# Fourth-order exchange gradient expansion without the Laplacian

At fourth order the gradient expansion of the exchange energy contains the Laplacian of the density. In a slowly varying density the orbital kinetic-energy density carries the same information. A meta-GGA built from the density, its gradient and the kinetic-energy density can therefore reproduce the expansion. This page derives one set of coefficients that achieves this and then evaluates the result deep inside the Airy gas.

## Conventions and premises

We use Hartree atomic units and a spin-unpolarised system of Kohn–Sham orbitals $\phi_i$. With sums over occupied spin orbitals, the density and the positive kinetic-energy density are

$$n=\sum_i|\phi_i|^2,\qquad \tau=\frac12\sum_i|\nabla\phi_i|^2 .$$

The local Fermi wave number is $k_F=(3\pi^2n)^{1/3}$. The uniform-gas and von Weizsäcker kinetic-energy densities are $\tau_{\rm unif}=\tfrac{3}{10}k_F^2n$ and $\tau_W=|\nabla n|^2/(8n)$. From these we form three dimensionless variables,

$$p=\frac{|\nabla n|^2}{4k_F^2n^2},\qquad q=\frac{\nabla^2n}{4k_F^2n},\qquad \alpha=\frac{\tau-\tau_W}{\tau_{\rm unif}} . \tag{1}$$

The uniform gas has $p=q=0$ and $\alpha=1$. The enhancement factor $F_x$ is defined by

$$E_x=\int n\,\varepsilon_x^{\rm unif}F_x\,d^3r,\qquad \varepsilon_x^{\rm unif}=-\frac{3k_F}{4\pi}. \tag{2}$$

**Premise 1: slow variation.** The density belongs to a family $n(\mathbf r)=\nu(\lambda\mathbf r)$, where $\nu$ is a fixed, smooth, positive function and $\lambda\to0$. Each derivative brings one factor of $\lambda$, and "order $m$" means proportional to $\lambda^m$. Thus $p$ and $q$ are of second order. Surface terms vanish in integrations by parts, as they do for a periodic density.

**Premise 2: the exchange expansion.** For such densities we take as given the fourth-order gradient expansion of Svendsen and von Barth,

$$F_x=1+\mu p+G(p,q)+O(\lambda^6),\qquad \mu=\frac{10}{81}, \tag{3}$$

$$G(p,q)=\frac{146}{2025}q^2-\frac{73}{405}pq+Dp^2 . \tag{4}$$

We carry $D$ through the algebra and assume $D=0$ in the final formulas. The premise is a statement about the integral (2). We will match its integrand point by point, which is sufficient for matching the integral.

**Premise 3: the kinetic expansion.** For the same densities we take as given the second-order gradient expansion of the positive kinetic-energy density,

$$\tau=\tau_{\rm unif}+\frac{|\nabla n|^2}{72\,n}+\frac{\nabla^2n}{6}+O(\lambda^4). \tag{5}$$

This is a pointwise relation for the non-oscillating, semiclassical part of $n$ and $\tau$. Its Laplacian term integrates to zero in the kinetic energy, but it is present locally, and the derivation rests on it.

## Why a function of the gradient is not enough

Take a weak ripple, $n=n_0(1+a\cos Kz)$ with $a\ll1$, and let $s=K/(2k_F)$ with $k_F$ evaluated at $n_0$. The definitions (1) give

$$p=a^2s^2\sin^2Kz+O(a^3),\qquad q=-as^2\cos Kz+O(a^2).$$

The products $pq$ and $p^2$ start at $a^3$ and $a^4$. The spatial average of $q^2$ starts as $a^2s^4/2$, so Eq. (3) puts a term proportional to $a^2K^4$ into the energy.

A generalized gradient approximation (GGA) has $F_x=F(p)$. If $F$ is differentiable at $p=0$, its energy at order $a^2$ consists of a term independent of $K$ and a term proportional to $K^2$. It cannot produce the $a^2K^4$ term. A further variable is needed, and we now show that $\alpha$ serves.

## Step 1: obtain the Laplacian from the kinetic-energy density

By Eq. (1), $|\nabla n|^2/n=4k_F^2n\,p$ and $\nabla^2n=4k_F^2n\,q$. Since $4k_F^2n=\tfrac{40}{3}\tau_{\rm unif}$, dividing Eq. (5) and the definition of $\tau_W$ by $\tau_{\rm unif}$ gives

$$\frac{\tau}{\tau_{\rm unif}}=1+\frac{5}{27}p+\frac{20}{9}q+O(\lambda^4),\qquad \frac{\tau_W}{\tau_{\rm unif}}=\frac53p .$$

Their difference is

$$\alpha=1-\frac{40}{27}p+\frac{20}{9}q+O(\lambda^4). \tag{6}$$

So $1-\alpha$ is of second order, like $p$ and $q$. Equation (6) is linear in $q$, and solving for $q$ leads us to define

$$\tilde q=\frac{9}{20}(\alpha-1)+\frac23p . \tag{7}$$

This quantity is built from $n$, $\nabla n$ and $\tau$, with no second derivative. Inserting Eq. (6) into Eq. (7), the terms $-\tfrac23p$ and $+\tfrac23p$ cancel and leave

$$\tilde q=q+\delta,\qquad \delta=O(\lambda^4). \tag{8}$$

## Step 2: find the order of the replacement error

Replacing $q$ by $\tilde q$ in Eq. (4) changes $G$ by

$$G(p,\tilde q)-G(p,q)=\left(\frac{292}{2025}q-\frac{73}{405}p\right)\delta+\frac{146}{2025}\delta^2 .$$

The bracket is of second order and $\delta$ is of fourth order, so the change is $O(\lambda^6)$. This is the order already dropped in Eq. (3). The second-order kinetic expansion thus suffices to reproduce exchange through fourth order.

The argument uses the absence of a term linear in $q$ from Eq. (3). To see why this matters, integrate by parts:

$$\int n^{-1/3}\nabla^2n\,d^3r=\frac13\int n^{-4/3}|\nabla n|^2\,d^3r,$$

which is the same as $\int n^{4/3}(q-p/3)\,d^3r=0$. Because $n\varepsilon_x^{\rm unif}\propto n^{4/3}$, any constant multiple of $q-p/3$ can be added to $F_x$ without changing $E_x$. Replacing $q$ by $\tilde q$ in that addition would leave a multiple of $\delta$, which is of fourth order. Converting a linear term in $q$ into $p/3$ before the replacement is made avoids this error. Equation (3) is already in that form.

## Step 3: collect the coefficients

Write Eq. (7) as $\tilde q=\tfrac23p-\tfrac{9}{20}(1-\alpha)$. The two products needed in Eq. (4) are

$$\tilde q^2=\frac49p^2-\frac35p(1-\alpha)+\frac{81}{400}(1-\alpha)^2,$$

$$p\tilde q=\frac23p^2-\frac{9}{20}p(1-\alpha).$$

The coefficient of $p^2$ in $G(p,\tilde q)$ is

$$\frac{146}{2025}\cdot\frac49-\frac{73}{405}\cdot\frac23+D=D-\frac{1606}{18225}.$$

The coefficient of $p(1-\alpha)$ is

$$-\frac{146}{2025}\cdot\frac35+\frac{73}{405}\cdot\frac{9}{20}=\frac{511}{13500}.$$

The coefficient of $(1-\alpha)^2$ is

$$\frac{146}{2025}\cdot\frac{81}{400}=\frac{73}{5000}.$$

With $D=0$, the expansion without the Laplacian is

$$\boxed{F_x=1+\frac{10}{81}p-\frac{1606}{18225}p^2+\frac{511}{13500}p(1-\alpha)+\frac{73}{5000}(1-\alpha)^2+O(\lambda^6)} \tag{9}$$

A $p^2$ term appears although $D=0$, because $\tilde q$ itself contains $p$.

## Step 4: put the expansion into a rational form

The PKZB and TPSS meta-GGAs write the enhancement factor through an inner function $x(p,\alpha)$ as

$$F_x=1+\kappa-\frac{\kappa}{1+x/\kappa}=1+\frac{x}{1+x/\kappa}. \tag{10}$$

Here $\kappa$ is a positive parameter of the model, for which we assume the value 0.804 in numerical work. For $x\ge0$, Eq. (10) rises from 1 towards $1+\kappa$. For $|x|<\kappa$, the geometric series gives

$$F_x=1+x-\frac{x^2}{\kappa}+O(x^3).$$

The uniform-gas value $F_x=1$ requires $x=0$ at $p=0$, $\alpha=1$. We therefore write $x=x_2+x_4+O(\lambda^6)$, with the subscript giving the order. Sorting the series by order,

$$F_x=1+x_2+\left(x_4-\frac{x_2^2}{\kappa}\right)+O(\lambda^6).$$

Comparison with Eq. (9) at second order gives $x_2=\mu p$. At fourth order it gives $x_4-\mu^2p^2/\kappa=G(p,\tilde q)$. With $D=0$,

$$\boxed{x=\frac{10}{81}p+\frac{146}{2025}\tilde q^2-\frac{73}{405}p\tilde q+\frac1\kappa\left(\frac{10}{81}\right)^2p^2+O(\lambda^6)} \tag{11}$$

The last term written out cancels the fourth-order contribution that the curvature of Eq. (10) generates from $\mu p$. If it is omitted, the energy changes at leading order by

$$\Delta E_x=-\frac{\mu^2}{\kappa}\int n\,\varepsilon_x^{\rm unif}\,p^2\,d^3r .$$

Since $\varepsilon_x^{\rm unif}<0$, this is positive for any non-uniform density. No integration by parts can remove it, so the extra term is needed for the energy as well as for the integrand.

Equations (9) to (11) hold for spin-unpolarised densities under Premises 1 to 3 with $D=0$. They leave the terms of sixth and higher order in $x$ free. In what follows we set those terms to zero and apply Eq. (10) at small $p$ and $|1-\alpha|$, where $|x|<\kappa$.

## The Airy gas

### Density and kinetic-energy density

The Airy gas consists of non-interacting electrons in the linear potential $v=-\mathcal Ez$, with $\mathcal E>0$, filled up to zero energy. The classically allowed region at the Fermi level is $z>0$. Define the length $\ell=(2\mathcal E)^{-1/3}$ and the depth $\zeta=z/\ell$. The variables $p$, $q$ and $\alpha$ do not depend on the unit of length, so we set $\ell=1$.

The orbitals are ${\rm Ai}(\eta-\zeta)$ times a plane wave of wave number $k$ parallel to the edge. Their energy is $(k^2-\eta)/2$, and the Airy factors are normalised to $\delta(\eta-\eta')$. For each $\eta>0$ the disc $k^2\le\eta$ is occupied. Including spin, it holds $\eta/(2\pi)$ states per unit area, and the sum of $k^2$ over these states is $\eta^2/(4\pi)$. Hence

$$n=\frac1{2\pi}\int_0^\infty\eta\,{\rm Ai}^2(\eta-\zeta)\,d\eta,$$

$$\tau=\frac1{4\pi}\int_0^\infty\left[\eta\,{\rm Ai}'^2(\eta-\zeta)+\frac{\eta^2}{2}{\rm Ai}^2(\eta-\zeta)\right]d\eta .$$

A prime on ${\rm Ai}$ denotes the derivative with respect to its argument. Other primes on functions denote $d/d\zeta$.

Let $f(\zeta)={\rm Ai}^2(-\zeta)$. The Airy equation ${\rm Ai}''(y)=y\,{\rm Ai}(y)$ implies

$${\rm Ai}'^2(-\zeta)=\tfrac12f''+\zeta f,\qquad f'''+4\zeta f'+2f=0. \tag{12}$$

The density integral can be written $2\pi n=\int_{-\infty}^{\zeta}(\zeta-t)f(t)\,dt$, so that $2\pi n''=f$. Integrating twice gives

$$n''=\frac{f}{2\pi},\qquad n'=\frac{f''+4\zeta f}{4\pi},\qquad n=\frac{8\zeta^2f+f'+2\zeta f''}{12\pi}. \tag{13}$$

To verify these, differentiate each with the help of Eq. (12) and note that all three vanish as $\zeta\to-\infty$. They also show that $n'''+4\zeta n'=6n$.

Inserting the first relation of Eq. (12), at argument $\zeta-\eta$, into the integral for $\tau$ gives

$$4\pi\tau=\pi n''+2\pi\zeta n-\tfrac12J,\qquad J=\int_0^\infty\eta^2f(\zeta-\eta)\,d\eta .$$

The function $J$ obeys $J'=4\pi n$ and vanishes as $\zeta\to-\infty$. Because $n'''+4\zeta n'=6n$, the function $\tfrac{2\pi}{5}(n''+4\zeta n)$ has the same two properties and therefore equals $J$. It follows that

$$\tau=\frac{3}{10}\zeta n+\frac15n'',\qquad \alpha=\frac{\zeta}{k_F^2}+\frac83q-\frac53p . \tag{14}$$

No gradient expansion has entered Eqs. (13) and (14), so they provide an independent check of Eq. (8).

### The smooth part

Split $f=f_s+f_o$ into a smooth and an oscillating part,

$$f_s=\tfrac12\left[{\rm Ai}^2(-\zeta)+{\rm Bi}^2(-\zeta)\right],\qquad f_o=\tfrac12\left[{\rm Ai}^2(-\zeta)-{\rm Bi}^2(-\zeta)\right].$$

Both parts obey the third-order equation in (12), because ${\rm Bi}$ also solves the Airy equation. The expressions for $n$ and $\tau$ are linear in $f$ and split in the same way. With $u=\zeta^{-3}$ and $\theta=\tfrac43\zeta^{3/2}$, the standard large-argument series of the Airy functions give

$$f_s=\frac{1-\frac{5}{32}u+\frac{1155}{2048}u^2+O(u^3)}{2\pi\sqrt\zeta},\qquad f_o=\frac{\sin\theta+O(\zeta^{-3/2})}{2\pi\sqrt\zeta}.$$

Putting $f_s$ into Eq. (13) gives the smooth density,

$$n_s=\frac{\zeta^{3/2}}{3\pi^2}\left[1-\frac{u}{32}+\frac{35}{2048}u^2+O(u^3)\right].$$

It varies over a distance $\zeta$, while $k_F\approx\sqrt\zeta$. Each derivative measured in units of $k_F$ thus brings a factor $\zeta^{-3/2}$, and $u$ plays the role of $\lambda^2$. Through order $u^2$, Eqs. (1) and (14) give

$$p=\frac{9}{16}u+\frac{21}{256}u^2,\qquad q=\frac{3}{16}u-\frac{5}{256}u^2,$$

$$\frac{\zeta}{k_F^2}=1+\frac{u}{48}-\frac{25}{2304}u^2,\qquad \alpha=1-\frac{5}{12}u-\frac{115}{576}u^2 .$$

Equation (7) then gives $\tilde q=\tfrac{3}{16}u-\tfrac{9}{256}u^2$ to the same order. The leading terms of $\tilde q$ and $q$ agree, and $\delta=-u^2/64+O(u^3)$ is of fourth order, as Eq. (8) requires.

### The oscillating part

Each term in the series for the oscillating density $n_o$ carries $\sin\theta$ or $\cos\theta$, and $\theta'=2\sqrt\zeta$. At leading order, therefore, $n_o''=-4\zeta n_o$. Together with $n_o''=f_o/(2\pi)$, this gives $n_o/n_s=-\tfrac{3}{16}u\sin\theta$.

Including $n_o$ adds $\tfrac18u\sin\theta$ to $\zeta/k_F^2$ and leaves the leading term of $p$ unchanged. For the complete density, up to remainders of order $\zeta^{-9/2}$,

$$q=\frac{3u}{16}(1+\sin\theta),\qquad \alpha=1-\frac{5u}{12}+\frac{5u}{8}\sin\theta,\qquad \tilde q=\frac{3u}{16}\left(1+\frac32\sin\theta\right).$$

Now $\tilde q-q=\tfrac16p\sin\theta$ at leading order, which is of the same order as $q$. This Friedel oscillation has local wave number $2k_F$, so it violates Premise 1 however small $p$ becomes. We accordingly apply the result to the smooth part of the Airy gas.

## Numerical illustration: the deep interior

To isolate the fourth-order term of an enhancement factor, define

$$C=\frac{F_x-1-\mu p}{p^2}.$$

We compare four versions, all with $D=0$:

- $C_L$ comes from the Laplacian form, Eqs. (3) and (4).
- $C_\alpha$ comes from the polynomial (9).
- $C_x$ comes from the rational form (10) with $x$ from Eq. (11).
- $C_0$ is the same as $C_x$ with the term $\mu^2p^2/\kappa$ left out of $x$.

As $\zeta\to\infty$, the smooth part has $q/p\to\tfrac13$ and $(1-\alpha)/p\to\tfrac{20}{27}$. Equations (4) and (9) then give the same limit by different sums:

$$C_L\to\frac{146}{2025}\cdot\frac19-\frac{73}{405}\cdot\frac13=-\frac{949}{18225},\qquad C_\alpha\to\frac{-1606+511+146}{18225}=-\frac{949}{18225}.$$

By Step 4, $C_x$ shares this limit, while $C_0$ tends to a value lower by $\mu^2/\kappa$. The table is computed from Eqs. (13) and (14) with $f_s$ evaluated from the Airy functions themselves, and with the assumed $\kappa$ of 0.804.

| $\zeta$ | $p$ | $q/p$ | $\tilde q/p$ | $C_L$ | $C_\alpha$ | $C_x$ | $C_0$ |
|---|---|---|---|---|---|---|---|
| 2 | 0.0715 | 0.32490 | 0.32217 | -0.05095 | -0.05059 | -0.04970 | -0.06826 |
| 4 | 0.00881 | 0.33208 | 0.33167 | -0.05191 | -0.05185 | -0.05174 | -0.07064 |
| 8 | 0.00110 | 0.33317 | 0.33312 | -0.05205 | -0.05204 | -0.05203 | -0.07098 |
| 16 | 1.37 × 10⁻⁴ | 0.33331 | 0.33331 | -0.05207 | -0.05207 | -0.05207 | -0.07102 |
| $\infty$ | 0 | 1/3 | 1/3 | -0.05207 | -0.05207 | -0.05207 | -0.07103 |

The difference $C_x-C_L$ is 2.15 × 10⁻⁵ at a depth of 8 and 2.69 × 10⁻⁶ at a depth of 16. Doubling the depth reduces it by a factor of 7.98. A sixth-order remainder divided by $p^2$ scales as $\zeta^{-3}$, which corresponds to a limiting factor of 8.

Which of the four versions reach the required limit as the depth grows? The curves use the series for the smooth $p$, $q$, $\alpha$ and $\tilde q$ through order $u^2$, with $D=0$ and the assumed $\kappa$ of 0.804, and the points are the tabulated $C_x$ and $C_0$, which do not rely on these series. The curves for $C_L$, $C_\alpha$ and $C_x$ merge at -0.05207, while $C_0$ levels off lower by $\mu^2/\kappa$.

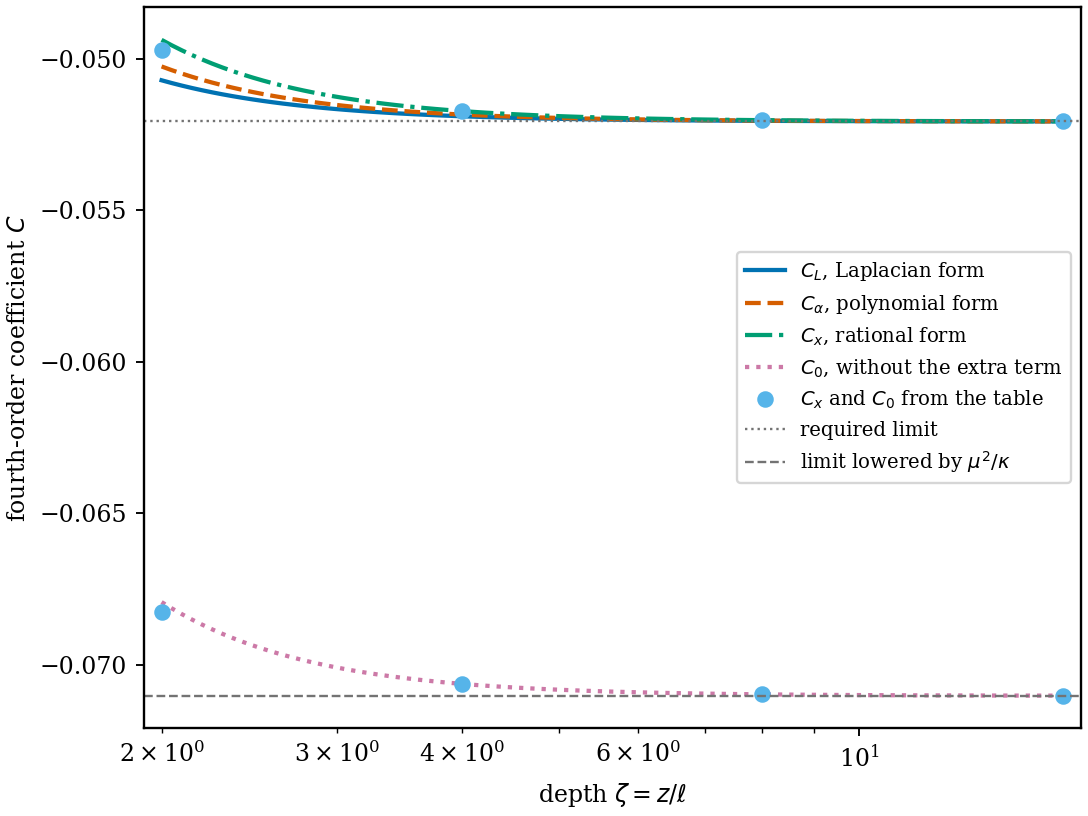

Without the extra term, the offset does not decay with depth. In this model $C_0$ ends 0.0190 below the required limit, an error of 36.4 percent in the fourth-order term. With the extra term, the rational form reproduces the fourth-order expansion from $n$, $\nabla n$ and $\tau$.